# How thick must a melt be before its reflectance saturates?

**Lecturer:** A planar liquid-silicon film of thickness $d$ lies on crystalline silicon. A probe of vacuum wavelength $\lambda$ = 633 nm arrives from vacuum at normal incidence. Fields vary as $e^{-i\omega t}$, so the liquid has index $N_1=n+ik$ with $k>0$. The solid has index $N_2$ and is thick enough that nothing returns from its back. Both interfaces are sharp, and the amplitude coefficients are

$$r_{01}=\frac{1-N_1}{1+N_1},\qquad r_{12}=\frac{N_1-N_2}{N_1+N_2}.$$

For numbers we use a model with assumed indices: $n$ = 4 and $k$ = 5 for the liquid, and a real part of 4.5 and an imaginary part of 0.3 for the solid. Every computed value below belongs to this model. The bulk-liquid reflectance is $R_\infty=|r_{01}|^2$ = 0.680. At what thickness does the swing of $R$ about $R_\infty$ shrink to $\tau$ = 0.01?

## Wrong attempt: the buried wave is charged for one passage

**Lecturer:** This attempt contains an error, and its final thickness is wrong. Read it out line by line.

**Student:**

1. The front surface returns the amplitude $r_{01}$. Another wave enters the film, reflects at the buried interface and leaves. Its two transmissions contribute $t_{01}t_{10}=4N_1/(1+N_1)^2=1-r_{01}^2$, so its coefficient is $C=(1-r_{01}^2)\,r_{12}$, times a propagation factor.
2. Intensity in the liquid decays as $e^{-\alpha d}$, with $\alpha=4\pi k/\lambda$.
3. The returning wave therefore has its intensity reduced by $e^{-\alpha d}$, and its amplitude by the square root, $e^{-\alpha d/2}=e^{-2\pi kd/\lambda}$.
4. The two waves interfere. To leading order, $R-R_\infty$ swings with the envelope $E\,e^{-2\pi kd/\lambda}$, where $E=2|r_{01}||C|$ = 0.399.
5. Setting the envelope equal to $\tau$ gives

$$d_{\text{wrong}}=\frac{\lambda}{2\pi k}\ln\frac{E}{\tau},$$

which is 74.3 nm.

## The symptom

**Lecturer:** Compare two thicknesses, $d_a$ = 40 nm and $d_b=d_a+\lambda/(2n)$ = 119 nm. What does your envelope predict for the ratio of their departures from $R_\infty$?

**Student:** The ratio should be $e^{-\pi k/n}$ = 0.0197. But the departure also oscillates. One of the two thicknesses could sit near a zero.

**Lecturer:** The phase gained on the way down and back is $4\pi nd/\lambda$. It grows by $2\pi$ between $d_a$ and $d_b$, so the leading oscillation stands at the same point in both cases. Now match the tangential fields at both interfaces. This gives

$$r=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X},\qquad X=e^{2iB},\qquad B=\frac{2\pi(n+ik)d}{\lambda}.$$

From $R=|r|^2$, the departure is 0.00734 at $d_a$ and 2.84 × 10⁻⁶ at $d_b$. Their ratio is 3.87 × 10⁻⁴, less than a tenth of your prediction. It lies within 3 percent of $e^{-2\pi k/n}$ = 3.88 × 10⁻⁴, which has twice your exponent.

## The faulty line

**Student:** Which line fails? Line 2 is the ordinary absorption law.

**Lecturer:** Line 2 holds for one passage. Line 3 applies it to a wave that has crossed the film twice, once down and once up. That wave's intensity factor is $e^{-2\alpha d}$.

**Student:** Then the reflectance, which is an intensity, should approach its limit as $e^{-2\alpha d}$.

**Lecturer:** The detector receives the squared magnitude of a sum of fields. Write the sum as $r_{01}+\delta$. Then

$$R-R_\infty=2\,\mathrm{Re}(r_{01}^*\delta)+|\delta|^2.$$

The term $|\delta|^2$ carries $e^{-2\alpha d}$. The interference term is linear in $\delta$ and carries the square root, $e^{-\alpha d}$. It sets the leading envelope.

**Student:** But $e^{-\alpha d}$ is the one-passage intensity factor. So I had the right factor in line 2!

**Lecturer:** The two expressions are equal, but they describe different quantities. The amplitude after two passages is $(e^{-\alpha d/2})^2=e^{-\alpha d}$, which equals the intensity after one passage. You treated that factor as the intensity of the returning wave and then took its square root. This removed half the exponent.

## The mended derivation

**Student:** Then derive the limit with all the internal reflections, not just the first.

**Lecturer:** Each further round trip multiplies the field by $-r_{01}r_{12}X$, because the front surface seen from inside reflects with $-r_{01}$. For $|r_{01}r_{12}X|<1$ the waves sum to

$$r=r_{01}+CX\sum_{m=0}^{\infty}(-r_{01}r_{12}X)^m
=r_{01}+\frac{CX}{1+r_{01}r_{12}X}.$$

With $C=(1-r_{01}^2)r_{12}$, this is the film formula again. The last fraction is $\delta$. The double passage enters through

$$q=|X|=e^{-4\pi kd/\lambda}.$$

For small $q$, $\delta=CX+O(q^2)$, and therefore

$$R-R_\infty=2\,\mathrm{Re}(r_{01}^*CX)+O(q^2).$$

The leading envelope is $E\,e^{-4\pi kd/\lambda}$, with your own $E$.

**Student:** That is a leading-order statement. I want a guarantee at finite thickness.

**Lecturer:** Assume $|r_{01}r_{12}|<1$; in the model it is 0.389. Since $q\le1$, the denominator of $\delta$ has magnitude at least $1-|r_{01}r_{12}|$. Hence

$$|\delta|\le Dq,\qquad D=\frac{|C|}{1-|r_{01}r_{12}|}.$$

Insert this into the expression for $R-R_\infty$ and use $q^2\le q$:

$$\boxed{|R-R_\infty|\le A\,e^{-4\pi kd/\lambda},\qquad A=2|r_{01}|D+D^2.}$$

The model has $A$ = 0.809.

## The size of the error

**Student:** How far off was my thickness?

**Lecturer:** Keep your criterion and correct the exponent:

$$d_{\text{env}}=\frac{\lambda}{4\pi k}\ln\frac{E}{\tau}.$$

The strict bound gives a second thickness, $d_{\text{bound}}=\frac{\lambda}{4\pi k}\ln\frac{A}{\tau}$. For every $d\ge d_{\text{bound}}$, the departure is at most $\tau$.

| Criterion | Thickness (nm) |
|---|---:|
| Wrong envelope reaches $\tau$ | 74.3 |
| Correct leading envelope reaches $\tau$ | 37.1 |
| Strict bound reaches $\tau$ | 44.3 |

Your value is twice the correct envelope thickness, an excess of 37.1 nm.

**Student:** A thicker melt still satisfies the tolerance. Does the error matter?

**Lecturer:** It matters when you infer thickness from reflectance. Your formula says that the swing at $d_{\text{wrong}}$ is still $\tau$. The correct leading envelope there is $\tau^2/E$ = 2.51 × 10⁻⁴, so you overstate the signal by the factor $E/\tau$ = 39.9. Even the strict bound is down to 5.09 × 10⁻⁴ at that thickness.

Correcting the exponent from $2\pi kd/\lambda$ to $4\pi kd/\lambda$ doubles the envelope's slope on the logarithmic scale of the figure, which shows $|R-R_\infty|$ against $d$ at $\lambda$ = 633 nm, with $n$ = 4 and $k$ = 5 for the liquid and real and imaginary parts 4.5 and 0.3 for the solid's index. The full film formula stays below the strict bound and follows the steeper decay, with sharp dips where the departure changes sign. The wrong envelope reaches $\tau$ only at twice the thickness of the correct one.

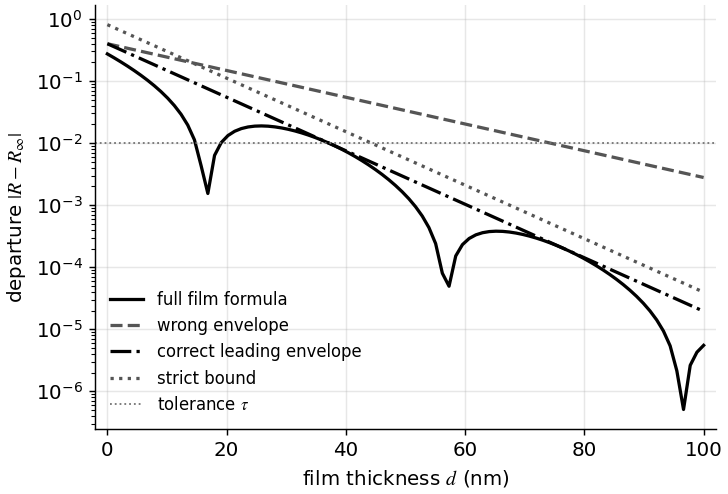

**Student:** So I count the passages first, work with the amplitude, and square the total field at the end.

**Lecturer:** Yes. Two passages give the amplitude factor $e^{-4\pi kd/\lambda}$, and interference with the front reflection carries that factor into $R-R_\infty$ to first order.